# Oxygen window and carbon activity at the SiC–SiO₂ boundary

## Conventions

- System: a SiC/SiO₂ boundary annealed in argon at 1500 °C, $T=$ 1773.15 K, total pressure $p^\circ=$ 100000 Pa.
- $p$ is the O₂ pressure in equilibrium with the boundary. Gases are ideal.
- Condensed phases considered: Si, C, SiC, SiO₂, each pure and stoichiometric. Interface energy and stress are left out of the model.
- Activities $a_{\rm Si}$, $a_{\rm C}$ refer to pure condensed silicon and pure solid carbon in their stable forms at $T$ and $p^\circ$. A free element therefore has activity 1.
- Standard Gibbs energies of formation at $T$, per mole of reaction as written:

$$\mathrm{Si+O_2\to SiO_2}:\ g_{\rm ox},\qquad \mathrm{Si+C\to SiC}:\ g_{\rm c}<0 .$$

## Result

Define

$$p_1=p^\circ e^{g_{\rm ox}/RT},\qquad p_2=p_1e^{-g_{\rm c}/RT}.$$

SiC and SiO₂ coexist at equilibrium, with free Si and free C both ruled out, if and only if

$$\boxed{p_1<p<p_2},\qquad\text{and then}\qquad \boxed{a_{\rm C}=\frac{p}{p_2}},\quad a_{\rm Si}=\frac{p_1}{p}.$$

At $p=p_1$ free Si can join the pair at equilibrium; at $p=p_2$ free C can.

## Derivation A: mass action at the boundary

**Step 1. Oxide fixes the silicon activity.** SiO₂ is pure, so its activity is 1. Equilibrium of the oxidation reaction gives

$$\frac{1}{a_{\rm Si}\,(p/p^\circ)}=e^{-g_{\rm ox}/RT}
\quad\Rightarrow\quad a_{\rm Si}=\frac{p^\circ e^{g_{\rm ox}/RT}}{p}=\frac{p_1}{p}.$$

**Step 2. Carbide ties carbon to silicon.** SiC is pure, so its activity is 1 as well:

$$\frac{1}{a_{\rm Si}a_{\rm C}}=e^{-g_{\rm c}/RT}
\quad\Rightarrow\quad a_{\rm Si}a_{\rm C}=e^{g_{\rm c}/RT}.$$

**Step 3. Eliminate silicon.**

$$a_{\rm C}=\frac{e^{g_{\rm c}/RT}}{a_{\rm Si}}=\frac{p}{p_1}\,e^{g_{\rm c}/RT}=\frac{p}{p_2}.$$

**Step 4. Exclude the free elements.** A pure element has activity 1. If the boundary holds that element at an activity below 1, the free phase has the higher chemical potential and is consumed. If the activity would have to exceed 1, the free phase forms. Hence

$$a_{\rm Si}<1\iff p>p_1,\qquad a_{\rm C}<1\iff p<p_2 .$$

Both conditions together are the window. It is non-empty because $g_{\rm c}<0$ makes $p_2>p_1$.

**Reading of the upper limit.** Subtracting the carbide reaction from the oxidation reaction gives

$$\mathrm{SiC+O_2\to SiO_2+C},\qquad \Delta G^\circ=g_{\rm ox}-g_{\rm c}.$$

With all three solids pure, its equilibrium pressure is $p^\circ e^{(g_{\rm ox}-g_{\rm c})/RT}=p_2$.

## Derivation B: minimum of a potential open to oxygen

**Step 1. Potential.** Fix the total amounts $A$ of Si and $B$ of C in the condensed phases, with $A>B>0$. Oxygen is exchanged with a reservoir at pressure $p$. At fixed $T$ and total pressure, equilibrium minimises

$$\Omega=G-n_{\rm O_2}\mu_{\rm O_2},\qquad \mu_{\rm O_2}=\mu^\circ_{\rm O_2}+RT\ln(p/p^\circ),$$

where $n_{\rm O_2}$ is the oxygen held in the condensed phases, counted as O₂.

Let $n_1,n_2,n_3,n_4\ge0$ be the amounts of Si, C, SiC and SiO₂. Measured from the pure elements, which removes a constant at fixed $A$ and $B$,

$$\Omega=n_3g_{\rm c}+n_4s,\qquad s=g_{\rm ox}-RT\ln(p/p^\circ).$$

**Step 2. Conservation.**

$$n_1+n_3+n_4=A,\qquad n_2+n_3=B,$$

so $n_3=B-n_2$ and $n_4=A-B-n_1+n_2$. Substitution gives

$$\Omega=Bg_{\rm c}+(A-B)s-s\,n_1+(s-g_{\rm c})\,n_2 .$$

**Step 3. Minimum.** The state $n_1=n_2=0$ has $n_3=B>0$ and $n_4=A-B>0$: SiC and SiO₂, with no free element. Small positive $n_1$ and $n_2$ are both allowed there. Since $\Omega$ is linear, this state is the unique minimum if and only if both coefficients are positive:

$$-s>0,\quad s-g_{\rm c}>0\quad\iff\quad g_{\rm c}<s<0 .$$

Insert $s$:

$$s<0\iff p>p^\circ e^{g_{\rm ox}/RT}=p_1,$$

$$s>g_{\rm c}\iff p<p^\circ e^{(g_{\rm ox}-g_{\rm c})/RT}=p_2 .$$

For $s>0$, forming free Si lowers $\Omega$ until SiO₂ is used up. For $s<g_{\rm c}$, forming free C lowers $\Omega$ until SiC is used up.

**Step 4. Carbon activity as a slope.** Inside the window

$$\Omega_{\min}=Bg_{\rm c}+(A-B)s .$$

The chemical potential of carbon, measured from pure carbon, is the derivative with respect to $B$ at fixed $A,T,p$ and total pressure:

$$RT\ln a_{\rm C}=\frac{\partial\Omega_{\min}}{\partial B}=g_{\rm c}-s
=RT\ln\frac{p}{p^\circ}-(g_{\rm ox}-g_{\rm c})=RT\ln\frac{p}{p_2}.$$

Thus $a_{\rm C}=p/p_2$. Likewise $RT\ln a_{\rm Si}=\partial\Omega_{\min}/\partial A=s$, so $a_{\rm Si}=p_1/p$.

## What each route assumes

| | Route A | Route B |
|---|---|---|
| Starting point | both reactions in equilibrium at the boundary | minimum of $\Omega$ over all four amounts |
| Amounts | both compounds present; totals do not enter | fixed $A>B>0$ |
| Oxygen | a definite equilibrium pressure $p$ | exchange with a reservoir at $p$ |
| Si and C in the gas | allowed, if in equilibrium with the boundary | no transfer to the gas |
| Free elements | tested by activity against 1 | tested by the change of $\Omega$ |
| Carbon activity | from two equilibrium constants | from a derivative of $\Omega_{\min}$ |

Both routes use the conventions above: pure phases, ideal gas and the stated list of condensed phases.

## Numbers for a model boundary

Assumed Gibbs energies at the anneal temperature: $g_{\rm ox}=$ −600 kJ/mol and $g_{\rm c}=$ −60 kJ/mol. The numbers below belong to this model. Take a boundary pressure $p=$ 3 × 10⁻¹² Pa.

| State | O₂ pressure (Pa) | $a_{\rm Si}$ | $a_{\rm C}$ |
|---|---|---|---|
| Lower limit $p_1$ | 2.11 × 10⁻¹³ | 1 | 0.0171 |
| Chosen $p$ | 3 × 10⁻¹² | 0.0705 | 0.242 |
| Upper limit $p_2$ | 1.24 × 10⁻¹¹ | 0.0171 | 1 |

The window spans $\log_{10}(p_2/p_1)=-g_{\rm c}/(RT\ln10)=$ 1.77 decades. This width contains $g_{\rm c}$ and $T$ but not $g_{\rm ox}$; the oxide energy shifts both limits by the same factor.

Only between $p_1$ and $p_2$ do both activities lie below 1: $a_{\rm Si}$ falls and $a_{\rm C}$ rises with $p$, and outside the window one of them would have to exceed 1. Plotted are the activities $p_1/p$ and $p/p_2$ that SiC and SiO₂ together require, against the O₂ pressure $p$, at 1500 °C with $g_{\rm ox}=$ −600 kJ/mol and $g_{\rm c}=$ −60 kJ/mol held fixed.

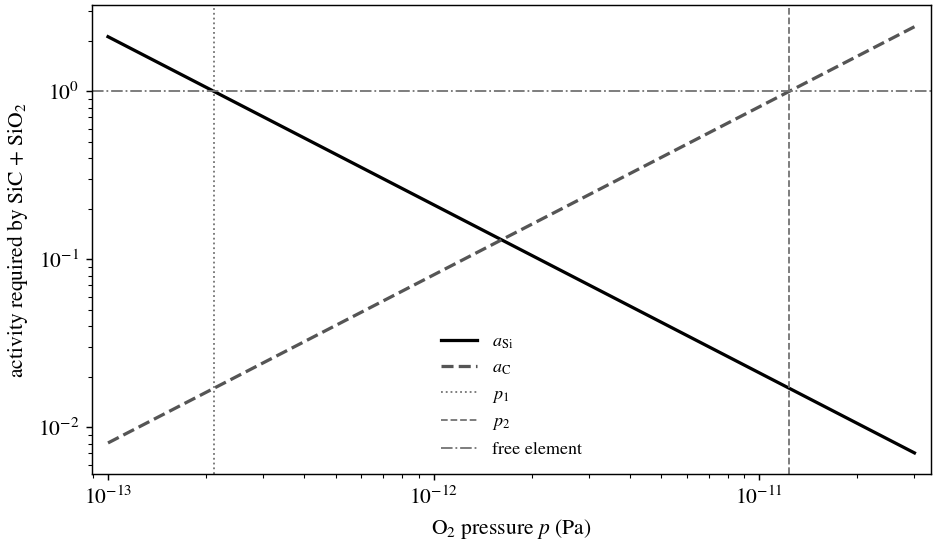

**Argon with residual oxygen.** Let the argon carry 0.1 Pa of O₂. This exceeds $p_2$ of the model. A boundary inside the window is therefore not in oxygen equilibrium with that gas, and the gas value must not be inserted for $p$.

## Carbon monoxide in equilibrium with the boundary

Under the premises of route A, add $\mathrm{C+\tfrac12O_2\to CO}$ with standard Gibbs energy $g_{\rm CO}$. Then

$$\frac{p_{\rm CO}}{p^\circ}=e^{-g_{\rm CO}/RT}\,a_{\rm C}\left(\frac{p}{p^\circ}\right)^{1/2}
=e^{-g_{\rm CO}/RT}\,\frac{p^\circ}{p_2}\left(\frac{p}{p^\circ}\right)^{3/2}.$$

For an assumed $g_{\rm CO}=$ −265 kJ/mol and the chosen $p$, the model gives $p_{\rm CO}=$ 8500 Pa. Full equilibrium between boundary and gas requires this CO pressure together with the oxygen pressure $p$. At a lower CO pressure, carbon passes from the boundary into the gas as CO.

## Exercises

**1.** At which $p$ are the activities of Si and C equal?

*Solution.* $p_1/p=p/p_2$ gives $p=\sqrt{p_1p_2}$, the midpoint of the window on a logarithmic scale. Both activities equal $e^{g_{\rm c}/2RT}$. In the model, $p=$ 1.62 × 10⁻¹² Pa and $a_{\rm Si}=a_{\rm C}=$ 0.131.

**2.** Make $g_{\rm c}$ more negative by 5 kJ/mol at fixed $g_{\rm ox}$. What changes?

*Solution.* $p_1$ stays. $p_2$ is multiplied by $e^{\delta/RT}=$ 1.40, where $\delta$ is the size of the change. At fixed $p$ inside the window, $a_{\rm C}$ is divided by the same factor and $a_{\rm Si}$ is unchanged.